Dear colleague,

When the gap at L inverts, the band edge may stay at L or move away from it. Which of the two happens depends on the size of the inverted gap compared with a ratio of band parameters. Here is the derivation, followed by an illustration for a model crystal of the Pb₁₋ₓSnₓSe kind that inverts with temperature.

## Premises and conventions

1. Two levels at L, each twofold degenerate and of opposite parity, are treated explicitly. The wave vector $\mathbf k$ is measured from L, with $z$ along the valley axis, and $k_t^2=k_x^2+k_y^2$. The model is axially symmetric about $z$.
2. $E_g$ is the energy of level 1 minus that of level 2 at L. Normal order means $E_g>0$, inverted order $E_g<0$. Energies are counted from midgap.
3. Opposite parity allows a coupling linear in $k$ between the levels, with real strengths $P_t,P_l>0$. Far bands add terms quadratic in $k$ within each level. These are taken equal and opposite for the two levels, with coefficients $B_t,B_l>0$ for level 1.
4. $P_i$ and $B_i$ (with $i=t,l$) keep their values and signs when $E_g$ changes sign.

With Pauli matrices $\tau$ for the level and $\sigma$ for the twofold degeneracy, the Hamiltonian is

$$H=M\tau_z+\tau_x\left[P_t(k_x\sigma_x+k_y\sigma_y)+P_lk_z\sigma_z\right],\qquad M=\frac{E_g}{2}+B_tk_t^2+B_lk_z^2 .$$

## The dispersion

Square $H$. The cross terms between $\tau_z$ and $\tau_x$ cancel because these matrices anticommute and both commute with every $\sigma$. The square of the bracket has no mixed terms because different $\sigma$ matrices anticommute. Hence

$$E^2=\left(\frac{E_g}{2}+B_tk_t^2+B_lk_z^2\right)^2+P_t^2k_t^2+P_l^2k_z^2 .$$

Since $H$ has zero trace, the roots $+|E|$ and $-|E|$ each occur twice. The valence band is therefore the mirror image of the conduction band, and I follow the conduction band, $E>0$. A minimum of $E^2$ is then a minimum of the conduction band and a maximum of the valence band.

## The mass at L

Along one principal direction, drop the index and expand the square:

$$E^2=\frac{E_g^2}{4}+(P^2+E_gB)k^2+B^2k^4 .$$

For $E_g\neq0$, taking the root to order $k^2$ gives

$$E=\frac{|E_g|}{2}+\frac{P^2+E_gB}{|E_g|}\,k^2+\dots$$

Comparison with $E=|E_g|/2+\hbar^2k^2/(2m)$ yields

$$\frac1m=\frac{2}{\hbar^2}\left(\frac{P^2}{|E_g|}+\operatorname{sgn}(E_g)\,B\right).$$

The far-band term thus adds to the inverse mass in normal order and subtracts from it in inverted order. Define the critical gap of each direction,

$$G_i=\frac{P_i^2}{B_i},$$

so that

$$m_i=\frac{\hbar^2|E_g|}{2P_i^2}\,\frac{1}{1+E_g/G_i}.$$

As $E_g\to0$ the last factor tends to 1, so the mass is proportional to $|E_g|$ on both sides of inversion. At equal $|E_g|<G_i$, the inverted side has the larger mass.

## When L stops being the edge

Now set $E_g=-G$ with $G>0$. Using $P_i^2=B_iG_i$, the dispersion rearranges to

$$E^2-\frac{G^2}{4}=\left(B_tk_t^2+B_lk_z^2\right)^2+B_t(G_t-G)k_t^2+B_l(G_l-G)k_z^2 .$$

If $G$ is no larger than either critical gap, every term on the right is non-negative, and the first is positive away from L. L is then the one minimum of the conduction band in this model.

If $G$ exceeds one critical gap but lies below the other, the two quadratic coefficients have opposite signs and L is a saddle. If $G$ exceeds both, both coefficients are negative and L is a hump, a local maximum of the conduction band.

In terms of the original parameters, the curvature along direction $i$ has reversed when $|E_g|B_i>P_i^2$.

## Where the edge goes

Take $G_l<G_t$ and $G>G_l$. Along the valley axis, the derivative of $E^2$ with respect to $k_z^2$ is

$$2B_l\left(-\frac G2+B_lk_z^2\right)+P_l^2 .$$

It vanishes at

$$k_0^2=\frac{GB_l-P_l^2}{2B_l^2}=\frac{G-G_l}{2B_l}.$$

At this point $M=-G/2+(G-G_l)/2=-G_l/2$. Inserting $M$ and $P_l^2=B_lG_l$ gives the edge energy $E_0$:

$$E_0^2=\frac{G_l^2}{4}+\frac{G_l(G-G_l)}{2}=\frac{G_l(2G-G_l)}{4}.$$

To show that no oblique direction lies lower, write $M=-G_l/2+w$ with $w=B_tk_t^2+B_l(k_z^2-k_0^2)$. The term in $E^2$ linear in $w$ is $-G_lw=-G_lB_tk_t^2-P_l^2(k_z^2-k_0^2)$. Its second part cancels the change of $P_l^2k_z^2$, leaving

$$E^2=E_0^2+\left[B_tk_t^2+B_l(k_z^2-k_0^2)\right]^2+B_t(G_t-G_l)k_t^2 .$$

Both added terms are non-negative, and they vanish together only at $k_t=0$, $k_z=\pm k_0$. Each L valley has therefore split into two valleys on its axis. The smallest direct gap is

$$2E_0=\sqrt{G_l(2G-G_l)}=\sqrt{G^2-(G-G_l)^2},$$

which is smaller than the gap $G$ at L.

The same identity gives the new masses. Near $k_0$, $k_z^2-k_0^2\approx2k_0(k_z-k_0)$, so to second order

$$E\approx E_0+\frac{4B_l^2k_0^2(k_z-k_0)^2+B_t(G_t-G_l)k_t^2}{2E_0},$$

and hence

$$m_l'=\frac{\hbar^2E_0}{2B_l(G-G_l)},\qquad m_t'=\frac{\hbar^2E_0}{B_t(G_t-G_l)} .$$

If instead $G_t<G_l$, exchanging the roles of the two directions puts the minimum on a ring, $k_t^2=(G-G_t)/(2B_t)$ at $k_z=0$. If the critical gaps are equal, the last term of the identity vanishes and the minimum covers the ellipsoid $w=0$.

## Illustration: crossing inversion by temperature

Consider a model crystal of the Pb₁₋ₓSnₓSe kind at fixed composition. All its parameters are assumed, so the results belong to the model. The gap follows the assumed law $E_g(T)=a(T-T_0)$ with $a$ = 0.4 meV/K and $T_0$ = 250 K, used from 50 K to 350 K. Cooling through $T_0$ inverts it. The assumed couplings are $P_l$ = 2 eV Å and $P_t$ = 3 eV Å, with $B_l=B_t=B$.

**Small far-band term.** First assume $B$ = 10 eV Å². At 350 K and 150 K the gaps are 40.0 meV and −40.0 meV, equal in size and opposite in sign. The longitudinal masses at L, in units of the free-electron mass, are:

| Temperature | Order | $m_l$ |
|---|---|---|
| 350 K | normal | 0.0346 |
| 150 K | inverted | 0.0423 |

Without $B$, both would be 0.0381. The lower critical gap is $G_l$ = 400 meV, whereas the largest inverted gap in the temperature range, at 50 K, is 80.0 meV. L therefore remains the band edge throughout the range. For the edge to leave L by 50 K, $B$ would have to exceed $P_l^2/G$ = 50.0 eV Å².

**Large far-band term.** Now assume $B$ = 80 eV Å², keeping everything else. The critical gaps become $G_l$ = 50.0 meV and $G_t$ = 112 meV. The edge leaves L on cooling below

$$T^*=T_0-\frac{G_l}{a},$$

which is 125 K. At 50 K the inverted gap lies between the two critical gaps, so L is a saddle, and the model gives:

| Quantity at 50 K | Value |
|---|---|
| Displacement $k_0$ along the valley axis | 0.0137 Å⁻¹ |
| Direct gap at L | 80.0 meV |
| Smallest direct gap $2E_0$ | 74.2 meV |
| $m_l'$ / free-electron mass | 0.0589 |
| $m_t'$ / free-electron mass | 0.0565 |

The two cases share the same gap at L at every temperature. What separates them is the far-band coefficient: inversion requires $E_g<0$, while departure from L requires $|E_g|>P_l^2/B_l$ as well.

The splitting of the L valley into two valleys on its axis appears in the conduction band plotted along $k_z$ at $k_t=0$, for both values of $B$, with the temperature fixed at 50 K and $P_l$ at 2 eV Å. The curves meet at L, where the one for $B$ = 10 eV Å² has its only minimum. The one for $B$ = 80 eV Å² has a local maximum there along this axis and two equal minima at $\pm k_0$.

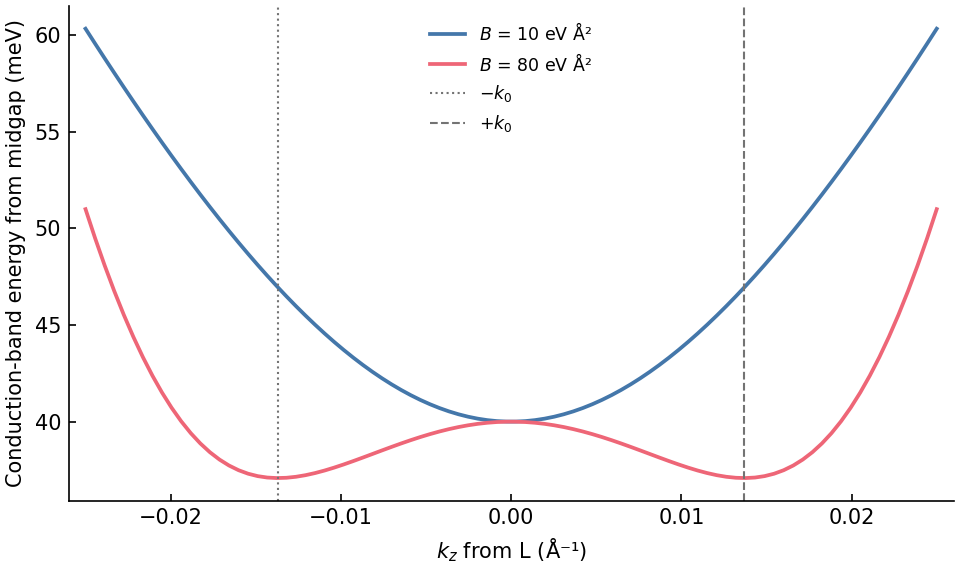

